Appendix. Exponential smoothing of roughness by normal-incidence clusters

Statement and conventions

A parallel beam of argon clusters strikes a metal film along the normal of its mean plane. The coordinates x and y lie in that plane, and h(x, y) is the height of the film surface above it, counted positive towards the beam. The fluence F is the number of clusters that have arrived per unit area of the mean plane. V is the volume per film atom. A ripple of wavenumber k has the wavelength λ = 2π/k.

The local angle of incidence θ is the angle between the beam and the local surface normal, so tan θ = |∇h|. An impact displaces many film atoms. The sum of their displacements parallel to the mean plane is the displacement moment of the impact. It is a length, because it is a number of atoms times a distance. The impact law is that this moment, averaged over impacts at the same slope, points downhill and has the magnitude p sin θ, with p constant.

The result is that a ripple of small slope and of wavelength long compared with the reach of one impact keeps its shape and decays in amplitude as

A(F) = A(0) exp(−V p k² F).   (1)

The exponent has no dimension: V p is a length to the fourth power, and k² and F are each an inverse area.

Two derivations follow. The first balances the atoms that cross a line on the surface and solves a differential equation. The second follows the Fourier amplitude of the atomic positions from impact to impact and uses neither a surface current nor a differential equation.

First derivation: surface current and conservation of atoms

Step 1. From displacement moment to current. Let the height depend on x alone. During a small increment dF of fluence, consider the atoms that move by the same distance d > 0 along x, and let ν be their number per unit area. They cross the line x = x₀ if they start between x₀ − d and x₀. Per unit length of the line, ν d atoms therefore cross towards +x. Atoms with d < 0 cross in the opposite direction and contribute ν d with its negative sign. Summed over all distances, the net number crossing per unit length is the displacement moment per unit area. This uses a moment density that is nearly constant over the distance d, which holds when d is small compared with 1/k.

Step 2. The current on a slope. There are dF impacts per unit area, each with a mean moment p sin θ pointing downhill. Write h′ for ∂h/∂x. Then sin θ = |h′|/√(1 + h′²), and downhill is the direction of −h′. The net number of atoms crossing unit length towards +x, per unit fluence, is

Q = −p h′/√(1 + h′²).   (2)

Step 3. Conservation. A strip between x and x + dx gains Q(x) − Q(x + dx) atoms per unit length along y and per unit fluence. Each atom brings the volume V, and the strip has the width dx. Hence

∂h/∂F = −V ∂Q/∂x = V p ∂/∂x [h′/√(1 + h′²)].   (3)

Carrying out the derivative gives

∂h/∂F = V p h″/(1 + h′²)^(3/2).   (4)

The fraction is the signed curvature of the profile. Crests, where h″ < 0, sink, and troughs, where h″ > 0, fill.

Step 4. Small slopes. To first order in h′ the denominator is 1, and

∂h/∂F = V p ∂²h/∂x².   (5)

This is a diffusion equation in which fluence takes the place of time and V p takes the place of the diffusion coefficient.

Step 5. The ripple. Insert h = A(F) cos(kx). Two derivatives with respect to x multiply the cosine by −k², so that

dA/dF = −V p k² A.   (6)

Integration from fluence zero gives equation (1). The beam current need not be steady, because time has not entered.

Step 6. The first effect of finite slope. Let the surface be a pure cosine of amplitude A at the moment considered. Expanding (4) to second order in the slope gives

∂h/∂F = V p h″ (1 − (3/2) h′²).

Here h″ = −A k² cos(kx) and h′² = A² k² sin²(kx). The coefficient of cos(kx) in the right-hand side is twice the mean of its product with cos(kx). The mean of cos² is 1/2, and the mean of cos² sin² is 1/8. Therefore

dA/dF = −V p k² A [1 − (3/8) k² A²].   (7)

With p constant and the moment measured parallel to the mean plane, a finite slope slows the initial decay by the fraction (3/8) k² A² to this order.

Second derivation: Fourier amplitude followed impact by impact

Step 1. Height as a count of atoms. Take a square piece of the film of area S with periodic boundaries, and let k be a nonzero wavenumber along x that fits the period. With a constant volume per atom and no voids, the height above a flat base is V times the number of atoms per unit area of the mean plane. The Fourier amplitude of the height is then a sum over atoms at lateral positions xᵢ:

hₖ = (1/S) ∫ h exp(−ikx) dx dy = (V/S) Σᵢ exp(−ikxᵢ).   (8)

The flat base contributes nothing at nonzero k. A real ripple A cos(kx) has hₖ = A/2, so A and hₖ decay by the same factor.

Step 2. One impact. A cluster lands at lateral position X. An atom at X + uᵢ moves to X + uᵢ + dᵢ. Equation (8) changes by

Δhₖ = (V/S) exp(−ikX) G,   (9)

G = Σᵢ [exp(−ik(uᵢ + dᵢ)) − exp(−ikuᵢ)].

The sum runs over the atoms that the impact moves. Let ℓ be a length that bounds all |uᵢ| and |dᵢ|, and let kℓ be small.

Step 3. Mean over the outcomes of an impact. On a flat surface G has some mean value G₀, which describes the average crater and its rim. It does not depend on X. On a surface with the small slope h′(X), taken as the average over the area that the impact reaches, the mean of G acquires a part proportional to the slope. To leading order in kℓ, each bracket in G is −ikdᵢ, so this part is −ik times the mean moment along x. By the impact law the mean moment is −p h′(X) to first order in the slope. Thus

mean of G = G₀ + ikp h′(X).   (10)

Averaging the slope over a region of size ℓ leaves its Fourier amplitude unchanged at this order.

Step 4. Mean over the point of impact. A parallel beam along the mean normal covers the mean plane uniformly, so every X is equally likely, whatever the ripple. The term with G₀ then vanishes, because exp(−ikX) averages to zero over the period. The average crater leaves no mean ripple. The remaining term requires the Fourier amplitude of h′. Integration by parts on the periodic area gives ikhₖ for it. Hence, for a given surface before the impact,

mean of Δhₖ = (V/S)(ikp)(ikhₖ) = −(V p k²/S) hₖ.   (11)

Step 5. Many impacts. Equation (11) is linear in hₖ, so it also holds after averaging over all earlier impacts. Each impact multiplies the mean amplitude by 1 − ε, with ε = V p k²/S. After n impacts,

mean of hₖ = hₖ(0) (1 − ε)ⁿ.   (12)

For independent arrivals, n has a Poisson distribution with mean FS. Averaging (12) over it gives

Σₙ exp(−FS) (FS)ⁿ/n! · (1 − ε)ⁿ = exp(−FS) exp(FS(1 − ε)) = exp(−FSε).   (13)

Since Sε = V p k², the area S cancels and the factor is exp(−V p k² F), as in equation (1). If the number of impacts is instead fixed at n = FS, the factor (1 − V p k²/S)^(FS) tends to the same exponential as S grows at fixed F.

This derivation gives the mean amplitude over repeated exposures of the same starting surface. The mean of |hₖ|² equals the squared modulus of the mean amplitude plus a variance. The variance cannot be negative, so the random placement of craters can leave a mean-square amplitude above the square of the exponential law.

What each route assumes

Both routes share these premises:
– The beam is parallel and normal to the mean plane, and the height is a single-valued function of x and y, with no shadowing.
– The mean displacement moment is p sin θ downhill, with p independent of fluence and position. Its dependence on curvature is left out.
– Film atoms are conserved and keep the volume V. No atoms are sputtered, and no cluster atoms stay in the film.
– The film is thicker than the layer that an impact moves.
– Slopes are small, and the reach ℓ of an impact is small compared with 1/k.
– No other process, such as thermal surface diffusion, moves atoms.

The first route further assumes that the surface can be described by a smooth height and a smooth mean current. It replaces the separate impacts by their average from the start. In return it yields the equation for finite slope, (4), and the correction in (7).

The second route keeps the impacts separate. It assumes that arrival points are uniform and independent, and that the mean response to a small slope is linear for every surface met during the exposure. It needs a Poisson number of arrivals for (13), or a large area when the number is fixed. It does not need a smooth current.

A symmetry fixes the order of the next term in k. Suppose that the mean response is linear in the height and unchanged by the reflection x → −x. Then the decay rate per unit fluence is the same for k and −k. For displacements of bounded reach it can be expanded in powers of k, and the odd powers vanish. The term after V p k² is therefore of order k⁴.

Numerical example for a model metal film

The film is a model with an assumed atomic volume V = 0.018 nm³. The argon clusters are given an assumed moment parameter p = 1000 nm and an assumed reach ℓ = 4 nm. The numbers below belong to this model.

A ripple of wavelength 200 nm has k = 0.0314 nm⁻¹ and kℓ = 0.126. By equation (1) its amplitude falls by the factor e at the fluence

Fₑ = 1/(V p k²) = λ²/(4π² V p) = 5.63 × 10¹⁵ cm⁻².

To bring the amplitude from 2 nm to 0.5 nm, the fluence must be

F = Fₑ ln(A(0)/A) = 7.80 × 10¹⁵ cm⁻².

At the initial amplitude the fraction (3/8) k² A² in equation (7) is 0.15 percent.

If each cluster carries one elementary charge e₀ and the beam has a current density j = 10⁻⁵ A/cm², the exposure lasts F e₀/j = 125 s.

The sensitivity to dose follows by differentiating (1):

δA/A = −V p k² F · δF/F = −ln(A(0)/A) · δF/F.

In this example a fluence that is 1 percent too high lowers the final amplitude by 1.39 percent, to first order.

Because Fₑ is proportional to λ², doubling the wavelength multiplies the required fluence by four:

λ = 200 nm: Fₑ = 5.63 × 10¹⁵ cm⁻²
λ = 400 nm: Fₑ = 2.25 × 10¹⁶ cm⁻²
λ = 800 nm: Fₑ = 9.01 × 10¹⁶ cm⁻²

From one ripple to random roughness

On a surface that varies in both directions, the moment is directed along −∇h. The steps that led to (5) then give ∂h/∂F = V p ∇²h, and each Fourier component decays as in (1) with k the length of its wavevector. Its square decays as exp(−2(V p)k² F).

Let the initial surface be isotropic, with root-mean-square height R₀ and height correlation R₀² exp(−r²/ξ²) at separation r. The Fourier transform of this correlation in the plane is proportional to exp(−k²ξ²/4). Take ξ large compared with ℓ and the slopes small. The mean surface then has the root-mean-square height R given by

R²/R₀² = ∫ k exp(−k²(ξ²/4 + 2(V p)F)) dk / ∫ k exp(−k²ξ²/4) dk,

with both integrals from 0 to ∞. Since ∫ k exp(−bk²) dk = 1/(2b) over this range,

R = R₀/√(1 + 8(V p)F/ξ²).   (14)

Each ripple decays exponentially, yet the total roughness of this surface decays as an inverse square root of fluence once 8(V p)F is large compared with ξ². The reason is that the decay rate tends to zero with k, so the long waves remain.

For the same model film with R₀ = 1 nm and ξ = 200 nm, the fluence of 7.80 × 10¹⁵ cm⁻² found above leaves R = 0.884 nm. The same fluence reduces the single ripple of wavelength 200 nm to the fraction 0.250 of its initial amplitude. A smoothing fluence therefore has to be specified together with the wavelength, or with the roughness spectrum, to which it applies.

The exponential decay of a single ripple, A/A(0) from (1), is compared here with the slower decay of random roughness, R/R₀ from (14), for λ = 200 nm, ξ = 200 nm, V = 0.018 nm³ and p = 1000 nm. At the marked fluence the ripple is down to 0.250 of its initial amplitude, while the roughness still has 0.884 of its initial value. At the right-hand edge the ripple has practically vanished, but more than half of the roughness remains.

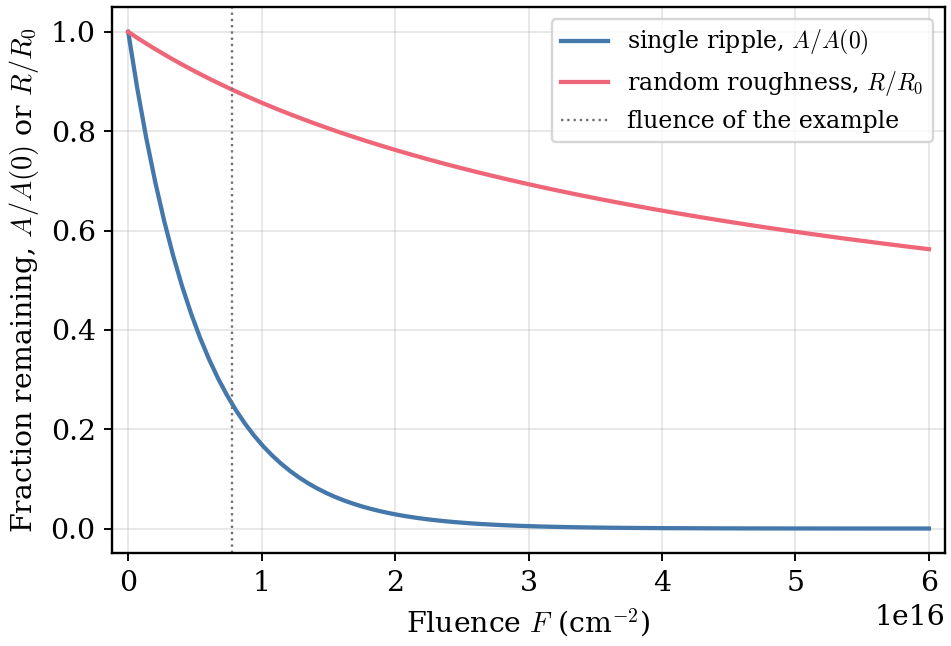

